\section*{Acidity and conductivity of water open to carbon dioxide: limits and scaling}

\subsection*{1. The model}

A beaker of water stands in equilibrium with a gas that holds carbon dioxide at the fixed partial pressure $p$. Temperature is fixed, the solution is ideally dilute, and no ions are present other than those formed from water and carbon dioxide. Write $h$, $o$, $b$ and $c$ for the concentrations of H$^+$, OH$^-$, HCO$_3^-$ and CO$_3^{2-}$. Dissolved CO$_2$ and H$_2$CO$_3$ are counted together as one species of concentration $K_Hp$, so $K_1$ is a composite constant. Mass action gives
\begin{equation}
ho=K_w,\qquad hb=K_1K_Hp,\qquad hc=K_2b. \label{mass}
\end{equation}
Electroneutrality requires
\begin{equation}
h=o+b+2c. \label{charge}
\end{equation}

\textbf{Predict.} Drop $c$. What kind of equation remains for $h$?

Insert $o$ and $b$ from \eqref{mass} and multiply by $h$. The result is a pure square:
\begin{equation}
h_0=\sqrt{K_w+K_1K_Hp}. \label{main}
\end{equation}
The subscript marks the neglect of carbonate, which Section 5 repairs.

\subsection*{2. Dimensional analysis}

The five quantities $h,K_w,K_1,K_H,p$ involve two independent dimensions, concentration and pressure. They therefore form three dimensionless groups, for instance
\begin{equation}
\frac{h}{\sqrt{K_w}},\qquad \frac{K_1}{\sqrt{K_w}},\qquad \frac{K_Hp}{\sqrt{K_w}}.
\end{equation}

\textbf{Predict.} Can the chemistry remove one more group?

It can. In \eqref{mass} without carbonate, $K_1$ and $K_Hp$ enter as a product, so two groups suffice:
\begin{equation}
\eta=\frac{h}{\sqrt{K_w}},\qquad s=\frac{K_1K_Hp}{K_w},\qquad \eta_0=\sqrt{1+s}. \label{scaled}
\end{equation}
Doubling $p$, $K_H$ or $K_1$ has the same effect on $h_0$. The number $s$ is also the ratio $b/o$, since both concentrations carry the same factor $1/h$.

\subsection*{3. Small and large regimes of the acidity}

\textbf{Predict.} How does the first trace of carbon dioxide change $h$: as $\sqrt p$ or as $p$?

Expand \eqref{scaled} about $s=0$:
\begin{equation}
\eta_0=1+\frac{s}{2}-\frac{s^2}{8}+\dots \qquad (s\ll1).
\end{equation}
The first change is linear in $p$. For large $s$, take out $\sqrt s$ and expand in $1/s$:
\begin{equation}
\eta_0=\sqrt s\left(1+\frac{1}{2s}+\dots\right)\qquad (s\gg1). \label{large}
\end{equation}
Now $h$ grows as the square root of $p$, and water's own ionisation supplies the correction.

With $\mathrm{pH}=-\log_{10}(h/c^\circ)$ and $c^\circ$ equal to 1000 mol\,m$^{-3}$, the two regimes read
\begin{equation}
\mathrm{pH}-\mathrm{pH}_n=-\tfrac12\log_{10}(1+s)\simeq
\begin{cases}
-\dfrac{s}{2\ln 10}, & s\ll1,\\
-\dfrac12\log_{10}s-\dfrac{1}{2s\ln 10}, & s\gg1,
\end{cases}
\end{equation}
where $\mathrm{pH}_n$ belongs to $s=0$. The local exponents join the regimes:
\begin{equation}
\frac{\partial\ln h_0}{\partial\ln p}=\frac{s}{2(1+s)},\qquad
\frac{\partial\ln h_0}{\partial\ln K_w}=\frac{1}{2(1+s)}. \label{slopes}
\end{equation}
The exponents for $K_1$ and $K_H$ equal that for $p$. For $K_w$ the order of the regimes is reversed: small $K_w$ means large $s$. In that regime $h_0\simeq\sqrt{K_1K_Hp}$, while for large $K_w$ one has $h_0\simeq\sqrt{K_w}$.

\textbf{Predict.} Where do the leading laws $\eta=1$ and $\eta=\sqrt s$ meet, and how far off are they there?

They meet at $s=1$, that is, at
\begin{equation}
p^*=\frac{K_w}{K_1K_H}. \label{pstar}
\end{equation}
The true value there is $\eta_0=\sqrt2$. Below the crossover the ratio of $\eta_0$ to the leading law is $\sqrt{1+s}$, which rises with $s$. Above it the ratio is $\sqrt{1+1/s}$, which falls. Hence the larger of the two leading laws misses $h_0$ by at most a factor $\sqrt2$, or 0.151 in pH.

How closely do the two leading laws follow the full acidity from one regime to the other? The plot shows $\eta_0=\sqrt{1+s}$, with carbonate neglected, against $s$, together with the laws $\eta=1$ and $\eta=\sqrt s$. The full curve stays above both laws, stands farthest from the larger one where they meet at $s=1$, and approaches one of them on either side.

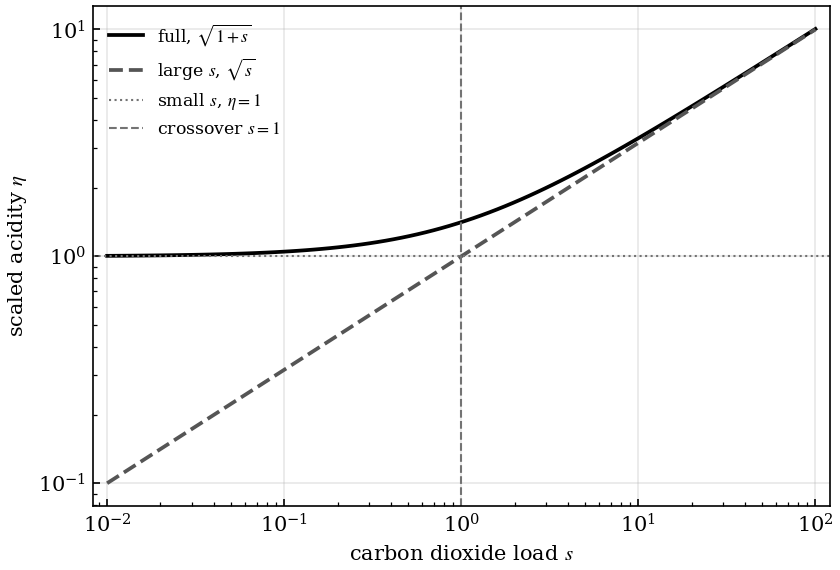

\subsection*{4. Conductivity has its own crossover}

Let $\lambda_H,\lambda_O,\lambda_B$ be the molar conductivities of H$^+$, OH$^-$ and HCO$_3^-$, taken as independent of concentration. Without carbonate, the conductivity is
\begin{equation}
\kappa=\lambda_Hh_0+\lambda_Oo+\lambda_Bb.
\end{equation}
Use $o=\sqrt{K_w}/\eta_0$ and $b=s\sqrt{K_w}/\eta_0$, and define $A=\lambda_H+\lambda_O$ and $B=\lambda_H+\lambda_B$. Then
\begin{equation}
\kappa=\sqrt{K_w}\,\frac{A+Bs}{\sqrt{1+s}}. \label{kappa}
\end{equation}
The constants $A$ and $B$ belong to the ion pairs H$^+$/OH$^-$ and H$^+$/HCO$_3^-$. The two limits with their leading corrections are
\begin{equation}
\frac{\kappa}{\sqrt{K_w}}\simeq
\begin{cases}
A+\left(B-\dfrac A2\right)s, & s\ll1,\\
\sqrt s\left[B+\left(A-\dfrac B2\right)\dfrac1s\right], & s\gg1.
\end{cases}
\end{equation}

\textbf{Predict.} Must added carbon dioxide raise the conductivity from the start?

Differentiate \eqref{kappa}:
\begin{equation}
\frac{1}{\sqrt{K_w}}\frac{d\kappa}{ds}=\frac{2B-A+Bs}{2(1+s)^{3/2}}.
\end{equation}
The rise holds for every $s\geq 0$ if $2B>A$, which means $\lambda_H+2\lambda_B>\lambda_O$. If instead $2B<A$, the conductivity first falls and has a minimum at $s=A/B-2$. The fall comes from replacing OH$^-$ by a slower ion.

The leading laws $A$ and $B\sqrt s$ meet at
\begin{equation}
s_\kappa=\left(\frac AB\right)^2. \label{skappa}
\end{equation}
Acidity and conductivity thus cross over at different pressures unless $\lambda_O=\lambda_B$.

In each molar conductivity $\kappa$ is linear, so its expansion ends after two terms: the ion's own contribution and the rest. The two are equal at
\begin{equation}
\lambda_H^*=\frac{\lambda_Bs+\lambda_O}{1+s},\quad
\lambda_B^*=\frac{\lambda_H(1+s)+\lambda_O}{s},\quad
\lambda_O^*=\lambda_H(1+s)+\lambda_Bs. \label{lamstar}
\end{equation}
An ion whose $\lambda$ lies above its crossover carries more than half of the current.

\subsection*{5. Restoring carbonate}

Keep $c=K_2b/h$ in \eqref{charge}, and set $\epsilon=K_2/\sqrt{K_w}$. The square becomes a cubic:
\begin{equation}
\eta^3-(1+s)\eta-2s\epsilon=0. \label{cubic}
\end{equation}
Its coefficients change sign once, so it has one positive root.

\textbf{Predict.} Each carbonate ion demands two positive charges. Does $h$ rise by $2c$?

Put $\eta=\eta_0+\epsilon\eta_1$ into \eqref{cubic}. The terms linear in $\epsilon$ give $2(1+s)\eta_1=2s$, so
\begin{equation}
h\simeq h_0+K_2\frac{s}{1+s}\qquad(\epsilon\ll1). \label{carb}
\end{equation}
To this order the added term equals $c$ itself. The rise is half of $2c$ because a larger $h$ lowers $o$ and $b$.

A strict bound follows too. In terms of $h$ the cubic is $f(h)=h^3-h_0^2h-2K_1K_HpK_2$. It is negative at $h_0$ and increases for $h\geq h_0$. At $h_0+K_2$ it exceeds $2h_0^2K_2-2K_1K_HpK_2=2K_wK_2>0$. Therefore
\begin{equation}
h_0<h<h_0+K_2\qquad (p>0). \label{bound}
\end{equation}

\textbf{Predict.} At which $s$ is the relative correction largest?

From \eqref{carb} it is $\epsilon s/(1+s)^{3/2}$. This vanishes at both ends and peaks at $s=2$, with the value $2\epsilon/(3\sqrt3)$.

For large $K_2$ the balance in \eqref{cubic} lies between the first and last terms. With $C=(2K_1K_HpK_2)^{1/3}$,
\begin{equation}
h\simeq C+\frac{h_0^2}{3C}\qquad(C\gg h_0).
\end{equation}
The leading laws $h_0$ and $C$ meet at
\begin{equation}
K_2^*=\frac{h_0^3}{2K_1K_Hp}. \label{k2star}
\end{equation}
There $r=h/h_0$ obeys $r^3-r-1=0$, so $h$ exceeds both laws by the factor 1.32.

\subsection*{6. The open beaker at 420 ppm}

Take a total pressure of 10⁵ Pa and a carbon dioxide mole fraction of 420 ppm. For an ideal gas mixture $p$ is 42 Pa. The model water has these assumed constants:

\begin{itemize}
\item $K_w$: 10⁻⁸ mol$^2$\,m$^{-6}$
\item $K_1$: 4.5 × 10⁻⁴ mol\,m$^{-3}$
\item $K_2$: 5 × 10⁻⁸ mol\,m$^{-3}$
\item $K_H$: 3.4 × 10⁻⁴ mol\,m$^{-3}$\,Pa$^{-1}$
\item $\lambda_H,\lambda_O,\lambda_B$: 350, 200 and 45 S\,cm$^2$\,mol$^{-1}$
\end{itemize}

All numbers below are results of this model.

\textbf{Predict.} Which regime does the beaker occupy?

The load $s$ is 643, far on the carbon dioxide side. Equation \eqref{main} gives $h_0$ as 0.00254 mol\,m$^{-3}$. The relative correction $1/(2s)$ in \eqref{large} is 7.78 × 10⁻⁴. The bound \eqref{bound} limits the relative error from neglected carbonate to less than 1.97 × 10⁻⁵.

\begin{center}
\begin{tabular}{lccc}
Gas & $p$ (Pa) & pH & $\kappa$ ($\mu$S/cm)\\ \hline
no CO$_2$ & 0 & 7.00 & 0.0550\\
acidity crossover & 0.0654 & 6.85 & 0.0668\\
open beaker & 42 & 5.60 & 1.00
\end{tabular}
\end{center}

The acidity crossover corresponds to 0.654 ppm, and the conductivity crossover \eqref{skappa} to 1.27 ppm. The condition $2B>A$ is met, so $\kappa$ rises with $p$ throughout. At the beaker's load, H$^+$ carries 88.6\% of the current.

Now vary one constant at a time, with the others held at their listed values. The acidity crosses over at:

\begin{center}
\begin{tabular}{lc}
Parameter & Crossover value\\ \hline
$K_1$ & 7.00 × 10⁻⁷ mol\,m$^{-3}$\\
$K_H$ & 5.29 × 10⁻⁷ mol\,m$^{-3}$\,Pa$^{-1}$\\
$K_w$ & 6.43 × 10⁻⁶ mol$^2$\,m$^{-6}$\\
$K_2$ & 0.00127 mol\,m$^{-3}$
\end{tabular}
\end{center}

\textbf{Predict.} Double the carbon dioxide pressure. By how much does the pH fall?

The square-root law says $\tfrac12\log_{10}2$, which is 0.15051. The full expression is
\begin{equation}
-\Delta\mathrm{pH}=\frac12\log_{10}\frac{1+2s}{1+s},
\end{equation}
and it gives 0.15035. The difference is the remaining trace of water's own ionisation.